# At what width does a current-driven NiO film stop conducting uniformly?

I have a NiO film between two flat metal electrodes. Its conduction is strongly thermally activated, so a warm patch carries more current and heats itself further. I drive the film from a current source, and the side edges pass neither heat nor charge. Since the total current is fixed, I would expect it to hold the uniform state in place. Is there a width above which the current bunches up sideways anyway, and how do I calculate it?

---

## Answer

Yes. Let $E$ be the field and $\sigma(T)$ the conductivity in the uniform state, $K$ the thermal conductivity, and $H$ the cooling coefficient per volume, in W/(m³ K). If $E^2\,d\sigma/dT>H$, the uniform state is unstable above the width

$$w_c=\pi\sqrt{\frac{K}{E^2\,\dfrac{d\sigma}{dT}-H}} .$$

The fixed current does suppress uniform heating. It does not suppress a pattern that warms one side and cools the other, because such a pattern leaves the total current unchanged to first order. The five problems below build this up.

**Conventions.** The film fills $0<x<w$ (width), $0<y<b$ (depth) and $0<z<d$ (thickness), with electrodes at $z=0$ and $z=d$. A prime on $\sigma$ means $d/dT$. "Unstable" means that some small perturbation grows in the linearised equation.

### Problem 1: the heat balance

*The electrodes are equipotentials held at temperature $T_0$. Each face of the film loses heat at the rate $G(T-T_0)$ per area. Take $T=T(x,t)$, constant $K$ and constant heat capacity $C$ per volume, and let the current distribution follow $\sigma$ without delay. Find the equation for $T$ at fixed total current $I$.*

**Solution.** For a voltage $V$, try the potential $\phi=V(1-z/d)$. Since $\sigma$ does not depend on $z$,

$$\nabla\cdot(\sigma\nabla\phi)=\partial_z(\sigma\,\partial_z\phi)=0 ,$$

and no current crosses the side edges. This is therefore the solution, and the field $E=V/d$ is the same at every $x$, even when $\sigma$ is not.

Write $\langle f\rangle=\frac1w\int_0^w f\,dx$ and $\bar J=I/(bw)$. The fixed current requires $\bar J=\langle\sigma\rangle E$, so

$$E(t)=\frac{\bar J}{\langle\sigma\rangle}.$$

The two faces together remove $2G(T-T_0)$ per area from a thickness $d$. Per volume this is $H(T-T_0)$ with $H=2G/d$. Adding Joule heating and lateral conduction gives

$$C\,\partial_tT=K\,\partial_x^2T+\sigma(T)E^2-H(T-T_0),\qquad \partial_xT=0\ \text{at}\ x=0,w .$$

### Problem 2: what the current source does to a perturbation

*Linearise about a uniform steady state $T_s$, with $\sigma'>0$.*

**Solution.** The steady state obeys $\sigma E^2=H(T_s-T_0)$ with $E=\bar J/\sigma$. From here on, $E$, $\sigma$ and $\sigma'$ denote their values in that state. Put $T=T_s+\theta(x,t)$. To first order,

$$\sigma(T)\to\sigma+\sigma'\theta,\qquad
\frac{\bar J^2}{\langle\sigma(T)\rangle^2}\to E^2\left(1-\frac{2\sigma'\langle\theta\rangle}{\sigma}\right).$$

The product of the two gives the change in Joule heating, $E^2\sigma'(\theta-2\langle\theta\rangle)$. Hence

$$C\,\partial_t\theta=K\,\partial_x^2\theta+(E^2\sigma'-H)\,\theta-2E^2\sigma'\langle\theta\rangle .$$

The last term is the whole effect of the current source, and it responds to the mean of $\theta$ alone.

### Problem 3: the critical width

*Find the growth rates and the width at which the first one turns positive.*

**Solution.** The insulated edges select the modes $\theta\propto\cos(n\pi x/w)\,e^{\lambda_nt}$ with $n=0,1,2,\dots$

For $n=0$, $\langle\theta\rangle=\theta$, and

$$\lambda_0=-\frac{E^2\sigma'+H}{C}<0 .$$

For $n\ge1$, $\langle\theta\rangle=0$, and

$$\lambda_n=\frac1C\left[E^2\sigma'-H-K\left(\frac{n\pi}{w}\right)^2\right].$$

Among the modes with $n\ge1$, $n=1$ has the largest rate. If $E^2\sigma'\le H$, it is negative at every finite width. If $E^2\sigma'>H$, it is positive exactly when

$$w>w_c=\pi\sqrt{\frac{K}{E^2\sigma'-H}} .$$

In the same way, mode $n$ grows when $w>n\,w_c$. The first pattern to grow is half a cosine: one edge warms, the other cools, and the current density shifts towards the warm edge.

With a voltage source, $E$ is fixed and the $\langle\theta\rangle$ term is absent. Then $\lambda_0=(E^2\sigma'-H)/C$ exceeds every other rate, and if $E^2\sigma'>H$ the uniform mode runs away at any width. The current source removes that runaway and leaves the lateral one.

One point of bookkeeping: $w_c$ belongs to a given uniform state, hence to a given $\bar J$. Widening a film at fixed $I$ lowers $\bar J$ and changes $w_c$. To compare widths in the same state, scale $I$ with $w$.

### Problem 4: activated conduction

*Show that $E^2\sigma'>H$ means negative differential resistance of the uniform state. Then evaluate $w_c$ for*

$$\sigma(T)=\sigma_0\exp\left[-\frac{E_a}{k_B}\left(\frac1T-\frac1{T_0}\right)\right].$$

**Solution.** Along the family of uniform states,

$$\bar J^2=\sigma H(T_s-T_0),\qquad E^2=\frac{H(T_s-T_0)}{\sigma}.$$

The first expression rises with $T_s$, so each current density has one uniform state. The second has the slope

$$\frac{d(E^2)}{dT_s}=\frac{H-E^2\sigma'}{\sigma}.$$

Thus the field falls with rising current exactly where $E^2\sigma'>H$.

For the activated law, $\sigma'=\sigma E_a/(k_BT_s^2)$. Inserting the steady heat balance gives

$$\beta\equiv\frac{E^2\sigma'}{H}=\frac{E_a(T_s-T_0)}{k_BT_s^2},\qquad
w_c=\frac{\pi\sqrt{K/H}}{\sqrt{\beta-1}} .$$

At a given $T_s$ the prefactor $\sigma_0$ has dropped out. The condition $\beta>1$ is a quadratic inequality in $T_s$. For $E_a>4k_BT_0$ its lower limit is

$$T_{\rm on}=\frac{E_a}{2k_B}\left(1-\sqrt{1-\frac{4k_BT_0}{E_a}}\right).$$

Since $d\beta/dT_s\propto(2T_0-T_s)/T_s^3$, $\beta$ peaks at $T_s=2T_0$ with the value $E_a/(4k_BT_0)$. The smallest critical width over all currents is therefore

$$w_{\min}=\frac{\pi\sqrt{K/H}}{\sqrt{E_a/(4k_BT_0)-1}} .$$

A film narrower than $w_{\min}$ has a stable uniform state at every current. For $E_a\le4k_BT_0$, $\beta$ never exceeds 1, and no width is unstable.

### Problem 5: two strips of a model NiO film

*Two strips, 1500 nm and 3000 nm wide, carry the same mean current density of 2 × 10⁴ A/cm². Which one keeps its uniform state?*

The transport and thermal parameters are assumed, so the results belong to this model film.

| Quantity | Value | Status |
|---|---|---|
| electrode temperature $T_0$ | 300 K | given |
| thickness $d$ | 100 nm | given |
| depth $b$, edges also insulated | 500 nm | given |
| thermal conductivity $K$ | 10 W/(m K) | assumed |
| face conductance $G$ | 10⁶ W/(m² K) | assumed |
| heat capacity $C$ | 4 × 10⁶ J/(m³ K) | assumed |
| conductivity $\sigma_0$ at $T_0$ | 1 S/m | assumed |
| activation energy $E_a$ | 0.3 eV | assumed |

**Solution.**

*Cooling.* $H=2G/d$ is 2.00 × 10¹³ W/(m³ K), and the thermal length $\sqrt{K/H}$ is 707 nm.

To check the premise of a uniform temperature through the thickness, take a uniform heat source $q$. The film's midplane is then warmer than its faces by $\frac{1}{8}\,qd^2/K$, while the faces are warmer than the electrodes by $qd/(2G)$. The ratio of the two, $\frac{1}{4}\,Gd/K$, is 0.0025 here.

*Operating state.* Solving $\bar J^2=\sigma(T_s)H(T_s-T_0)$ gives $T_s$ = 403 K. The conductivity there is 19.4 S/m, the field is 1.03 × 10⁷ V/m, and the voltage across the film is 1.03 V.

*Instability condition.* $E^2\sigma'$ is 4.42 × 10¹³ W/(m³ K), so $\beta$ = 2.21. This exceeds 1, and the state lies on the branch of negative differential resistance, which begins at $T_{\rm on}$ = 332 K.

*Critical width.* The formula gives

**$w_c$ = 2020 nm.**

| | narrow strip | wide strip |
|---|---|---|
| width | 1500 nm | 3000 nm |
| total current | 0.150 mA | 0.300 mA |
| rate $\lambda_1$ | −4.93 × 10⁶ s⁻¹ | 3.30 × 10⁶ s⁻¹ |
| uniform state | stable | unstable |

In the wide strip the half-cosine pattern grows by a factor $e$ every 303 ns. Its width is below $2w_c$, so the modes with $n\ge2$ decay. To first order, each kelvin of local excess temperature raises the local current density by $E_a/(k_BT_s^2)$, which is 2.14 percent.

*Variation along the depth.* A mode $\cos(n\pi x/w)\cos(m\pi y/b)$ with $m\ge1$ has zero mean and a further loss $K(m\pi/b)^2$ in its rate. Because $b<w_c$, this loss exceeds $E^2\sigma'-H$, and all such modes decay. Treating $T$ as a function of $x$ alone therefore misses no instability here.

*Other currents.* For this film $w_{\min}$ is 1610 nm, reached at $T_s=2T_0$. The narrow strip lies below it, so within the model no setting of the current source makes its uniform state unstable. The wide strip has already crossed its limit at the stated current density: **its total current stays fixed while the current moves towards one edge.**

At which current densities does each strip keep its uniform state? The plot shows $w_c$ against $\bar J$ for this model film, with $T_0$ = 300 K, $d$ = 100 nm and the assumed parameters held fixed; a strip is unstable wherever its horizontal line lies above the curve. The narrow strip's line stays below the curve throughout, while the wide strip's line crosses it before the stated current density and remains above it over the rest of the plotted range.

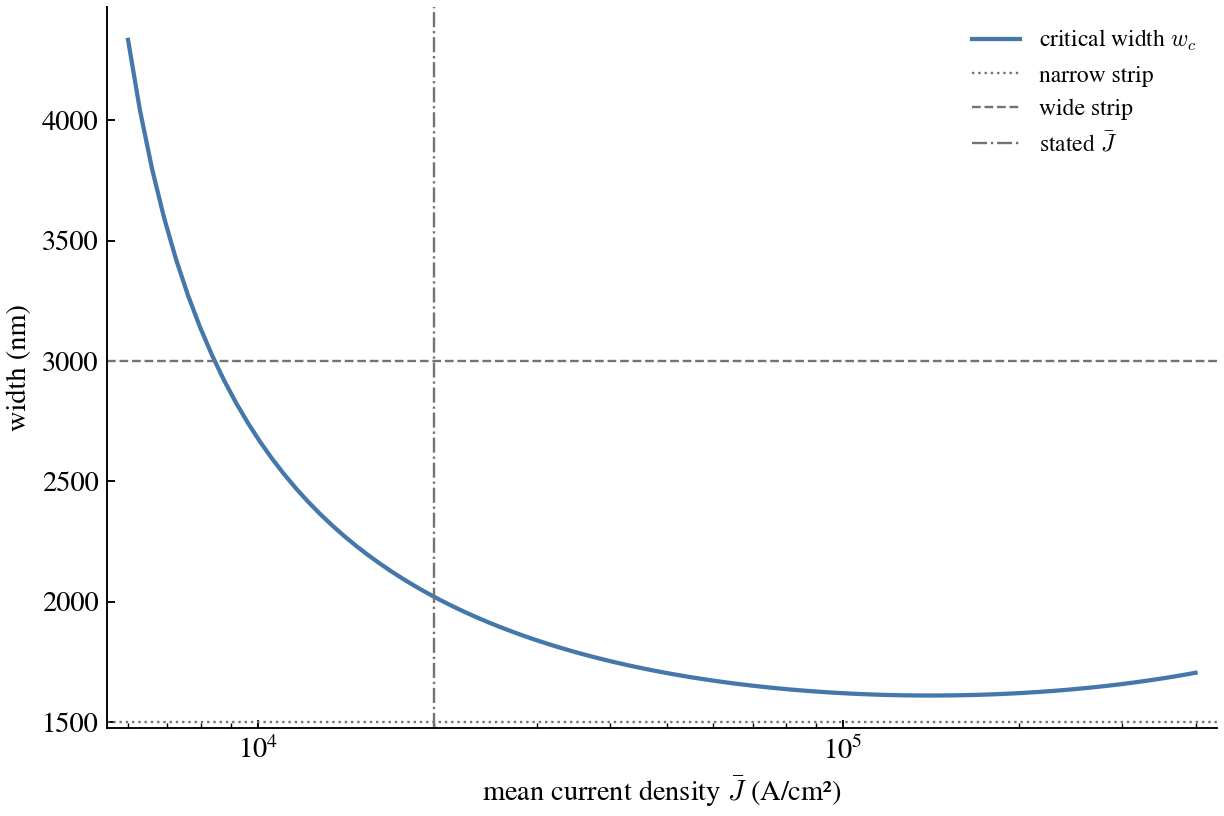

